# Canonical transcorrelation and fixed-amplitude MP2-F12

Canonical transcorrelation builds the electron–electron cusp into the Hamiltonian $H$ through an anti-Hermitian generator $A$. With $F$ the Fock operator, the transcorrelated Hamiltonian is defined as

$$\bar H=H+[H,A]+\tfrac12[[F,A],A].\tag{1}$$

If $H-F$ and $A$ count as first order, $\bar H$ agrees with $e^{-A}He^{A}$ through second order.

**Result.** $\bar H$ is Hermitian. For the Hartree–Fock determinant $\Phi$, with $g=A\Phi$ and $E_0=\langle\Phi|F|\Phi\rangle$,

$$\langle\Phi|\bar H|\Phi\rangle=E_{\rm HF}+J[g],\qquad J[g]=2\langle\Phi|H|g\rangle+\langle g|F-E_0|g\rangle.\tag{2}$$

Here $J$ is the Hylleraas functional, evaluated for the geminal function $g$. Reducing $\bar H$ to a constant plus one- and two-body terms keeps this value. An active-space reference adds one term, given in Eq. (6).

## Conventions

**Orbitals.** The derivations use atomic units and a finite orthonormal set of real, spin-restricted orbitals. The spin orbitals $p,q,r,s$ fall into two classes:

- *Internal* orbitals are the occupied orbitals of $\Phi$, or the core and active orbitals of an active-space reference.
- *External* orbitals are the virtual orbitals of the orbital basis, together with auxiliary orbitals orthogonal to that basis.

The reference $\Psi$ is any real, normalised state without external electrons, and $\langle\cdots\rangle$ is its expectation value. We write $E_{\rm ref}=\langle H\rangle$ and $E_0=\langle F\rangle$. The determinant $\Phi$ is the case in which all internal orbitals are filled.

**Pairs.** The label $P=(p<q)$ denotes the normalised antisymmetric two-electron state created by $b_P^\dagger=a_p^\dagger a_q^\dagger$. The pairs $P,R$ are arbitrary, $I,K$ have two internal orbitals, and $L,M$ have two external orbitals. With $v_{PR}=\langle P|r_{12}^{-1}|R\rangle=\langle pq\Vert rs\rangle$,

$$H=E_{\rm nuc}+\sum_{pq}h_{pq}a_p^\dagger a_q+\sum_{PR}v_{PR}\,b_P^\dagger b_R,\qquad F=\sum_{pq}f_{pq}a_p^\dagger a_q,$$

where $f_{pq}=h_{pq}+\sum_{rs}\langle pr\Vert qs\rangle\gamma_{rs}$ and $\gamma_{rs}=\langle a_r^\dagger a_s\rangle$.

**Amplitudes.** Near coalescence the relative motion of two electrons is governed by $-\nabla^2+1/r$. Acting on $r^l(1+\kappa r)Y_{lm}$, this operator gives a leading term $[1-2(l+1)\kappa]\,r^{l-1}Y_{lm}$. Its cancellation is the cusp condition: $\kappa=1/2$ for singlet pairs with $l=0$, and $\kappa=1/4$ for triplet pairs with $l=1$.

Let $\Pi$ exchange the spatial coordinates of the two electrons, so that it equals $+1$ on singlets and $-1$ on triplets. Both cusp values are then eigenvalues of

$$S=\tfrac38+\tfrac18\Pi.$$

**Generator.** The correlation factor $u=-e^{-\zeta r_{12}}/\zeta$, with $\zeta>0$, has unit slope at $r_{12}=0$. Let $O$ project on the internal orbitals, $U$ on the virtual orbitals of the orbital basis, and $1$ on the whole orbital set. Define

$$Q=(1-O_1)(1-O_2)-U_1U_2,\qquad t_{MI}=\langle M|Q\,u\,S|I\rangle,$$

$$T=\sum_{MI}t_{MI}\,b_M^\dagger b_I,\qquad A=T-T^\dagger.\tag{3}$$

Thus $A^\dagger=-A$, and $T$ moves two electrons from internal to external orbitals.

**Reduction.** A *string* is a product of creators and annihilators with the creators on the left. The commutator of an $m$-body and an $n$-body operator is at most $(m+n-1)$-body, because the uncontracted terms cancel. Hence $[F,A]$ is two-body and $\bar H$ is at most three-body.

A *reduction* replaces each three-body string by a sum of terms. Each term is a product of reference density matrices and at most one shorter string, and its factors together carry the six original indices. For $\Phi$ we use the Wick reduction, which subtracts from each three-body string its normal-ordered form relative to $\Phi$. For example, the number operators of three distinct occupied spin orbitals give

$$n_in_jn_k\;\to\;n_in_jn_k-(n_i-1)(n_j-1)(n_k-1),$$

in which the three-body term cancels.

## Route 1: acting on states

This route lets the operators act on the reference and sorts the resulting states by their number of external electrons.

**Hermiticity.** For Hermitian $Y$,

$$[Y,A]^\dagger=A^\dagger Y-YA^\dagger=[Y,A].$$

Applying this to $H$, to $F$ and then to $[F,A]$ shows that each term of Eq. (1) is Hermitian.

**Single commutator.** The operator $T^\dagger$ removes two external electrons, so $T^\dagger\Psi=0$. Therefore $g=A\Psi=T\Psi$ and $\langle\Psi|A=-\langle g|$, which gives

$$\langle[H,A]\rangle=\langle\Psi|H|g\rangle+\langle g|H|\Psi\rangle=2\langle\Psi|H|g\rangle.\tag{4}$$

**Double commutator.** Expand

$$\tfrac12[[F,A],A]=\tfrac12\left(FA^2+A^2F\right)-AFA.$$

The last term contributes $+\langle g|F|g\rangle$. The operators $FA^2$ and $A^2F$ are adjoints of each other and have the same real expectation value. To evaluate it, use

$$A^2\Psi=T^2\Psi-T^\dagger T\Psi.$$

The state $T^2\Psi$ has four external electrons. The one-body operator $F$ changes that number by at most one, so $\langle FT^2\rangle=0$ and

$$\tfrac12\langle[[F,A],A]\rangle=\langle g|F|g\rangle-\langle FT^\dagger T\rangle.\tag{5}$$

Now add Eqs. (4) and (5) to $E_{\rm ref}$, and add and subtract $E_0\langle g|g\rangle=E_0\langle T^\dagger T\rangle$. With $J$ formed from $\Psi$ in place of $\Phi$,

$$\langle\bar H\rangle=E_{\rm ref}+J[g]-\Delta,\qquad\Delta=\langle(F-E_0)\,T^\dagger T\rangle.\tag{6}$$

**Determinant.** The state $T^\dagger T\Phi$ has as many electrons as $\Phi$, and none of them is external. These electrons fill all internal orbitals, so the state is a multiple of $\Phi$:

$$T^\dagger T\Phi=\langle g|g\rangle\,\Phi.$$

It follows that $\Delta=\langle g|g\rangle\langle\Phi|F-E_0|\Phi\rangle=0$, and Eq. (6) becomes Eq. (2).

**Reduction.** By Wick's theorem, $\bar H$ is a constant plus one-, two- and three-body parts that are normal ordered relative to $\Phi$. Each normal-ordered product has a quasiparticle annihilator on its right or a quasiparticle creator on its left, so its expectation value in $\Phi$ is zero. The constant therefore equals $\langle\Phi|\bar H|\Phi\rangle$, and deleting the three-body part leaves it unchanged. Taking the adjoint preserves normal order and rank, so the reduced operator is also Hermitian.

## Route 2: contracting operators

This route evaluates the commutators as matrices in pair space and takes the expectation value last.

Call a string *external* if it has at least one external index. Its expectation value in $\Psi$ vanishes, because an external annihilator destroys the ket and an external creator destroys the bra. The sign $\simeq$ denotes equality up to external strings. Extend $t$ by zeros to a matrix over all pairs.

**Contraction rule.** Let $Y$ be Hermitian and at most two-body, with two-body part $\sum y_{PR}b_P^\dagger b_R$. Bring $[Y,T]$ to string form with the anticommutation relations.

In $TY$, every term keeps the two external creators of $T$. In $YT$, a term is external unless both of these creators are contracted with annihilators of $Y$. That double contraction replaces $b_Rb_M^\dagger$ by $\delta_{RM}$, so

$$[Y,T]\simeq\sum_{KI}(yt)_{KI}\,b_K^\dagger b_I.\tag{7}$$

Since $-[Y,T^\dagger]=[Y,T]^\dagger$, we also have $[Y,A]=[Y,T]+[Y,T]^\dagger$. Each commutator in Eq. (1) is thus an operator plus its adjoint, and $\bar H$ is Hermitian.

**Single commutator.** Take $Y=H$, and let $V$ be the block of $vt$ between internal pairs. Then

$$[H,A]\simeq\sum_{KI}(V+V^{\mathsf T})_{KI}\,b_K^\dagger b_I.$$

**Double commutator.** Let $\mathsf f$ be the matrix of $f_1+f_2$ between pair states, and $\mathsf f_0$ its block between internal pairs. From $[F,a_p^\dagger]=\sum_qf_{qp}a_q^\dagger$ follow

$$[F,b_P^\dagger]=\sum_R\mathsf f_{RP}\,b_R^\dagger,\qquad[F,b_P]=-\sum_R\mathsf f_{PR}\,b_R.$$

Hence $[F,T]$ is a two-body operator with matrix $d=\mathsf ft-t\mathsf f$, and $[F,A]$ has the matrix $y=d+d^{\mathsf T}$.

Equation (7) requires the elements $y_{KM}$. The rows of $t$ for internal pairs and its columns for external pairs are zero, so $d_{KM}=0$ and $y_{KM}=(\mathsf ft-t\mathsf f_0)_{MK}$. Between internal pairs this gives

$$yt=B-\mathsf f_0X,\qquad B=t^{\mathsf T}\mathsf f\,t,\qquad X=t^{\mathsf T}t.$$

Adding the adjoint, halving, and including the single commutator yields

$$\bar H\simeq H+\sum_{KI}\left[V+V^{\mathsf T}+B-\tfrac12(\mathsf f_0X+X\mathsf f_0)\right]_{KI}b_K^\dagger b_I.\tag{8}$$

With the symmetric two-particle density matrix $\Gamma_{KI}=\langle b_K^\dagger b_I\rangle$, the expectation value is

$$\langle\bar H\rangle=E_{\rm ref}+\operatorname{tr}\left[\Gamma\,(V+V^{\mathsf T}+B-\mathsf f_0X)\right].\tag{9}$$

**Determinant.** For $\Phi$, $\Gamma$ is the unit matrix. Write $g=\sum t_{MI}\Phi_I^M$ with $\Phi_I^M=b_M^\dagger b_I\Phi$. The Slater–Condon rules give

$$\langle\Phi|H|\Phi_I^M\rangle=v_{IM},\qquad\langle\Phi_K^L|F-E_0|\Phi_I^M\rangle=\delta_{KI}\,\mathsf f_{LM}-\delta_{LM}\,\mathsf f_{IK}.$$

Summing with the amplitudes, $\langle\Phi|H|g\rangle=\operatorname{tr}V$ and $\langle g|F-E_0|g\rangle=\operatorname{tr}(B-\mathsf f_0X)$. Equation (9) therefore becomes Eq. (2).

**Reduction.** The right side of Eq. (8) has no three-body term, so every three-body string of $\bar H$ is external and has zero expectation value. In each term of its replacement, the external index sits either on a density matrix, which then vanishes, or on the shorter string, which is then external. The replacement also has zero expectation value. A reduction thus keeps the value in Eq. (9), both for $\Phi$ and for an active-space reference.

## Link to fixed-amplitude MP2-F12

Take a closed-shell $\Phi$ with canonical occupied spatial orbitals $m,n$ and orbital energies $\varepsilon_m,\varepsilon_n$. For simple products $|mn\rangle$, define the direct integrals

$$\mathcal V^{\rm d}_{mn}=\langle mn|r_{12}^{-1}Qu|mn\rangle,\qquad\mathcal B^{\rm d}_{mn}=\langle mn|uQ(f_1+f_2-\varepsilon_m-\varepsilon_n)Qu|mn\rangle.$$

The exchange integrals $\mathcal V^{\rm x}_{mn}$ and $\mathcal B^{\rm x}_{mn}$ have the ket $|nm\rangle$ instead.

Two different orbitals form one singlet, with amplitude $1/2$ and integrals "direct plus exchange", and three triplets, with amplitude $1/4$ and integrals "direct minus exchange". A doubly occupied orbital forms one singlet with the direct integrals. The amplitude enters the $\mathcal V$ term linearly and the $\mathcal B$ term quadratically. Summing over $m$ and $n$ independently gives

$$J[g]=\sum_{mn}\left(\tfrac54\mathcal V^{\rm d}_{mn}-\tfrac14\mathcal V^{\rm x}_{mn}+\tfrac7{32}\mathcal B^{\rm d}_{mn}+\tfrac1{32}\mathcal B^{\rm x}_{mn}\right).\tag{10}$$

Fixed-amplitude MP2-F12 adds to $g$ a combination $\chi$ of double excitations within the orbital basis, and makes $J[\chi+g]$ stationary with respect to $\chi$. The projector $Q$ ensures $\langle\chi|g\rangle=0$, so

$$J[\chi+g]=J[\chi]+J[g]+2\langle\chi|F|g\rangle.$$

If $f$ has no elements between virtual and auxiliary orbitals (the extended Brillouin condition), the last term vanishes. The stationary value of $J[\chi]$ is the MP2 correlation energy $E^{(2)}$ in the orbital basis. The total energy is then

$$E_{\text{MP2-F12}}=\langle\Phi|\bar H|\Phi\rangle+E^{(2)}.\tag{11}$$

## N₂ with an active-space reference

Divide the 14 electrons of N₂ among 4 doubly occupied core orbitals and an active space of six electrons in 6 orbitals. Equation (9) then needs $\Gamma$ over 190 internal pairs, and no higher density matrix.

To evaluate $\Delta$, consider a model with three equivalent bonds. The reference is the core times one pair function per bond,

$$\cos\theta\,|1\rangle-\sin\theta\,|2\rangle,$$

where $|1\rangle$ and $|2\rangle$ are the doubly occupied bonding and antibonding orbitals. We take $F$ diagonal and independent of $\theta$, with orbital energies $\varepsilon_1$ and $\varepsilon_2$.

Each bond has its own external pair state of Fock energy $\omega$. It is reached from $|1\rangle$ and $|2\rangle$ with amplitudes $t_1,t_2$ and Coulomb elements $v_1,v_2$. All other amplitudes are set to zero. Define

$$\tau=t_1\cos\theta-t_2\sin\theta,\qquad w=v_1\cos\theta-v_2\sin\theta,\qquad e_0=2\varepsilon_1\cos^2\theta+2\varepsilon_2\sin^2\theta.$$

The three bonds contribute additively. Within one bond, $F-e_0$ turns the pair function into $-(\varepsilon_2-\varepsilon_1)\sin2\theta\,(\sin\theta\,|1\rangle+\cos\theta\,|2\rangle)$. Route 1 therefore gives

$$J=3\left[2w\tau+(\omega-e_0)\tau^2\right],\qquad\Delta=-3(\varepsilon_2-\varepsilon_1)\sin2\theta\,(t_1\sin\theta+t_2\cos\theta)\,\tau.$$

In Route 2, the block of $\Gamma$ for one bond is the projector on its pair function, and Eq. (9) gives

$$\langle\bar H\rangle-E_{\rm ref}=3\tau\left[2w+\omega\tau-2\varepsilon_1t_1\cos\theta+2\varepsilon_2t_2\sin\theta\right].$$

The assumed parameters are $\varepsilon_1$ = −16 eV, $\varepsilon_2$ = 4 eV, $\omega$ = 200 eV, $v_1$ = 5 eV, $v_2$ = 3 eV, $t_1$ = −0.02 and $t_2$ = −0.01. The resulting energies belong to the model, not to the molecule.

| $\theta$ | $J$ (meV) | $\Delta$ (meV) | $\langle\bar H\rangle-E_{\rm ref}$ (meV) |
|---|---|---|---|
| 0 | -321.6 | 0 | -321.6 |
| $\pi/12$ | -214.3 | -7.4 | -206.9 |
| $\pi/6$ | -108.1 | -11.9 | -96.2 |
| $\pi/4$ | -28.2 | -9.0 | -19.2 |

The last column, computed from Eq. (9), equals $J-\Delta$ in each row. At $\theta=0$ the reference is an eigenfunction of $F$, and $\Delta$ vanishes. At the other three angles $\Delta$ is negative, so the expectation value lies above $E_{\rm ref}+J$.

The curves of $\langle\bar H\rangle-E_{\rm ref}$ and $J$ against $\theta$, drawn with the assumed parameters held fixed, start together at -321.6 meV and rise towards zero as the antibonding pair is mixed in. The gap between them is $-\Delta$, and the curve of $\Delta$ stays close to zero on this scale. Because $|J|$ shrinks, the ratio $\Delta/J$ nevertheless grows from 3.5% at $\theta=\pi/12$ to 32% at $\theta=\pi/4$.

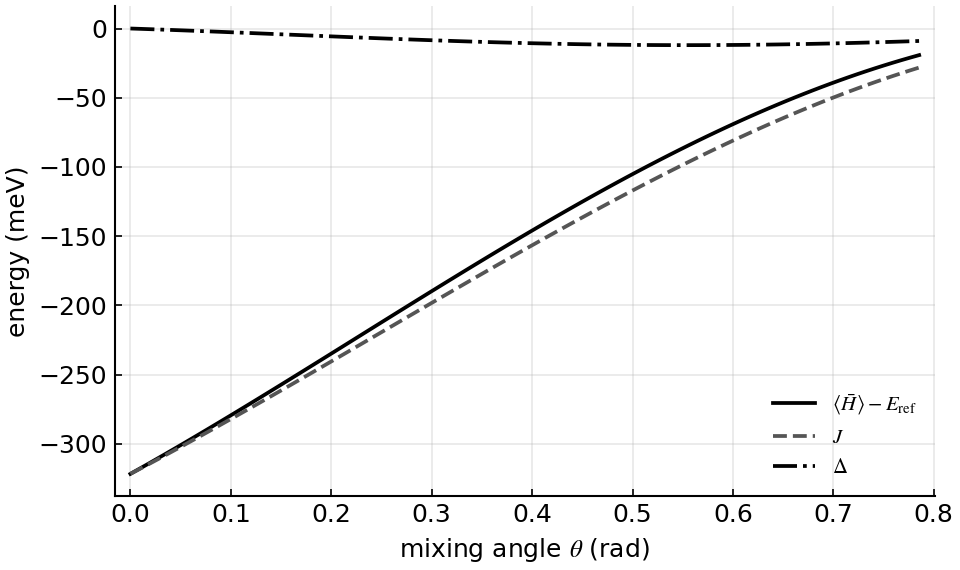

## What each route assumes

**Both routes** assume a real reference without external electrons, a Hermitian one-body $F$, and a generator that moves two electrons from internal to external orbitals. Neither uses a Brillouin condition or the values of $t_{MI}$. The amplitudes $3/8$ and $1/8$ come from the cusp conditions and fix the coefficients in Eq. (10). The extended Brillouin condition enters at Eq. (11).

**Route 1** needs no restriction on the rank of $H$ to reach Eq. (6). It obtains $\Delta=0$ from the fact that a single state fills all internal orbitals. Its proof for the reduction uses a two-body $H$ and Wick's theorem, and applies to the determinant.

**Route 2** assumes from the start that $H$ is at most two-body. It reaches Eq. (9) for any reference without external electrons, and uses $\Gamma=1$ and the Slater–Condon rules to identify the Hylleraas functional. Its proof for the reduction uses the fact that the replacement carries all six indices, and applies to active-space references as well.